## Question

A ceria sphere of radius $a=$ 40 nm adheres to a flat oxide wall. Far from the wall, the liquid oscillates parallel to it with velocity $U\cos\omega t$ at 950 kHz. The model liquid has an assumed viscosity $\mu=$ 0.001 Pa s and an assumed density $\rho=$ 1000 kg/m³. The contact has an assumed work of adhesion $W=$ 0.01 J/m² and an assumed elastic constant $K=$ 80 GPa, where $K=\tfrac43E^*$ and $E^*$ is the reduced modulus.

Each change below is made alone, with all other inputs held fixed. Predict the sign and size of its effect on the threshold amplitude $U_c$ for rolling, first by reasoning and then by calculation.

- **A:** the frequency rises to 1900 kHz.
- **B:** the radius falls to 20 nm.
- **C:** the viscosity rises to 0.002 Pa s.
- **D:** the work of adhesion falls to 0.005 J/m².

## Solution

### 1. The threshold

**Premises.** The wall is at rest and the flow around the sphere is quasisteady Stokes flow, taken to leading order in $a/\delta$. The contact obeys the Johnson–Kendall–Roberts (JKR) law. Weight is omitted. Rolling starts when the peak hydrodynamic torque equals the pull-off force times the zero-load contact radius.

**Shear rate.** With $\nu=\mu/\rho$ and $\delta=\sqrt{2\nu/\omega}$, the flow above the bare wall is

$$u=U\left[\cos\omega t-e^{-y/\delta}\cos(\omega t-y/\delta)\right].$$

Its gradient at $y=0$ is $(\sqrt2\,U/\delta)\cos(\omega t+\pi/4)$. The peak shear rate is therefore

$$\dot\gamma=\frac{\sqrt2\,U}{\delta}=U\sqrt{\frac{\omega}{\nu}}.$$

**Torque.** For a fixed sphere touching a wall in linear shear, O'Neill's Stokes solution gives a force $6\pi f\mu\dot\gamma a^2$ and a couple $4\pi g\mu\dot\gamma a^3$ about the centre, with $f=$ 1.7005 and $g=$ 0.944. Both turn the sphere in the same sense. The force has lever arm $a$ about the contact plane, so

$$M_h=(6\pi f+4\pi g)\,\mu\dot\gamma a^3.$$

**Adhesion.** The JKR load at contact radius $x$, positive in compression, is

$$P=\frac{Kx^3}{a}-\sqrt{6\pi WKx^3}.$$

Setting $P=0$ gives the nonzero contact radius

$$a_c=\left(\frac{6\pi Wa^2}{K}\right)^{1/3}.$$

With $z=x/a_c$, the load becomes $P=6\pi Wa\,(z^3-z^{3/2})$. Its minimum lies at $z^{3/2}=\tfrac12$, so the pull-off force has magnitude $\tfrac32\pi Wa$. The resisting moment is $M_a=\tfrac32\pi Wa\,a_c$.

**Balance.** Setting $M_h=M_a$ gives

$$U_c=\frac{3Wa_c}{C\mu a^2\sqrt{\omega/\nu}},\qquad C=12f+8g.$$

Here $C=$ 27.96. Inserting $a_c$ and $\nu=\mu/\rho$ exposes every dependence:

$$U_c\propto W^{4/3}K^{-1/3}a^{-4/3}(\mu\rho\,\omega)^{-1/2}.$$

For the original setting, $a_c=$ 1.56 nm and $U_c=$ 0.427 m/s.

### 2. Prediction by reasoning

**A: lower threshold.** The adhesion moment is unchanged, so the required shear rate is unchanged. Doubling $\omega$ thins the boundary layer by $\sqrt2$, and a smaller velocity amplitude supplies the same shear rate. The factor is $2^{-1/2}$.

**B: higher threshold.** The hydrodynamic torque falls as $a^3$. The adhesion moment falls as $a\cdot a^{2/3}=a^{5/3}$, which is slower. The required velocity thus varies as $a^{-4/3}$, and halving the radius multiplies it by $2^{4/3}$.

**C: lower threshold, but not half.** Doubling $\mu$ doubles the stress at a given shear rate. At fixed density it also thickens the boundary layer by $\sqrt2$, which reduces the shear rate at given $U$. The torque therefore gains a factor $\sqrt2$, and the threshold changes by $2^{-1/2}$, as in A.

**D: lower threshold, by more than half.** Halving $W$ halves the pull-off force and also shrinks its lever arm by $2^{-1/3}$. The combined factor is $2^{-4/3}$.

### 3. Calculation

The torque balance is solved anew for each changed input.

| Case | Predicted factor | New $U_c$ (m/s) | Calculated $U_c$ ratio |
|---|---:|---:|---:|
| A | 0.707 | 0.302 | 0.707 |
| B | 2.52 | 1.08 | 2.52 |
| C | 0.707 | 0.302 | 0.707 |
| D | 0.397 | 0.170 | 0.397 |

**Check of the flow premises.** Case A has the largest $a/\delta$ of all the cases, 0.0977. In the original setting, the particle Reynolds number at threshold, $\dot\gamma a^2/\nu$, is 0.00167.

**Conclusion.** Suppose the velocity amplitude is held midway between the original threshold and the new one. In A, C and D it then exceeds the new threshold, and the model particle rolls after the change. In B it exceeds the original threshold but not the new one, so the smaller model particle does not roll.

The comparison of the original threshold with each new one is drawn here as $U_c$ against the radius, with $\rho=$ 1000 kg/m³ and $K=$ 80 GPa held fixed; the top curve also keeps the original frequency, $\mu$ and $W$, and each lower curve changes only the input named. At $a=$ 40 nm the top curve meets the horizontal line of the original threshold, while the lower curves give A and C together and, lowest, D. Case B is the left end of the top curve, at $a=$ 20 nm, well above that line.

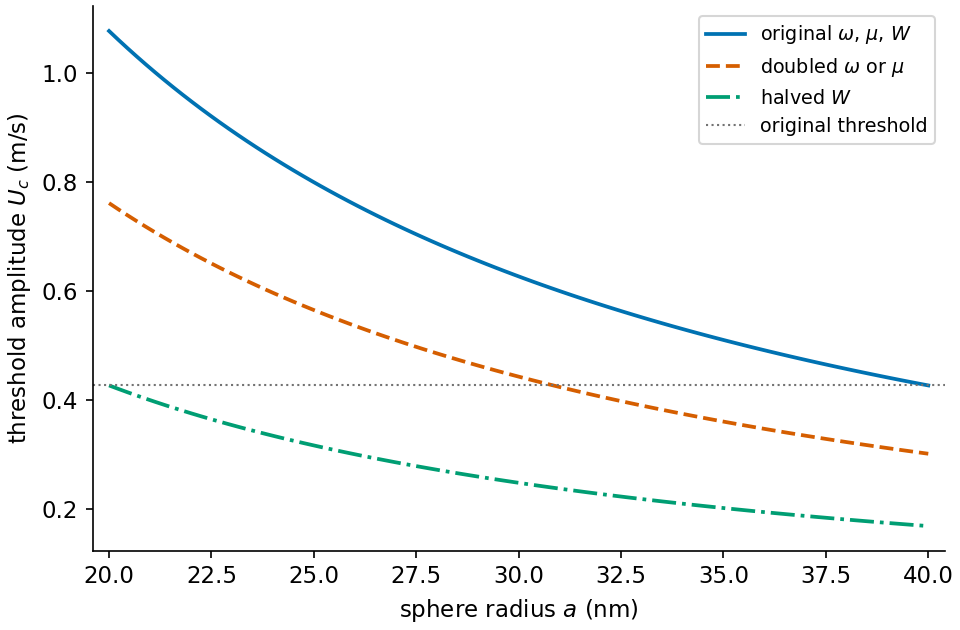

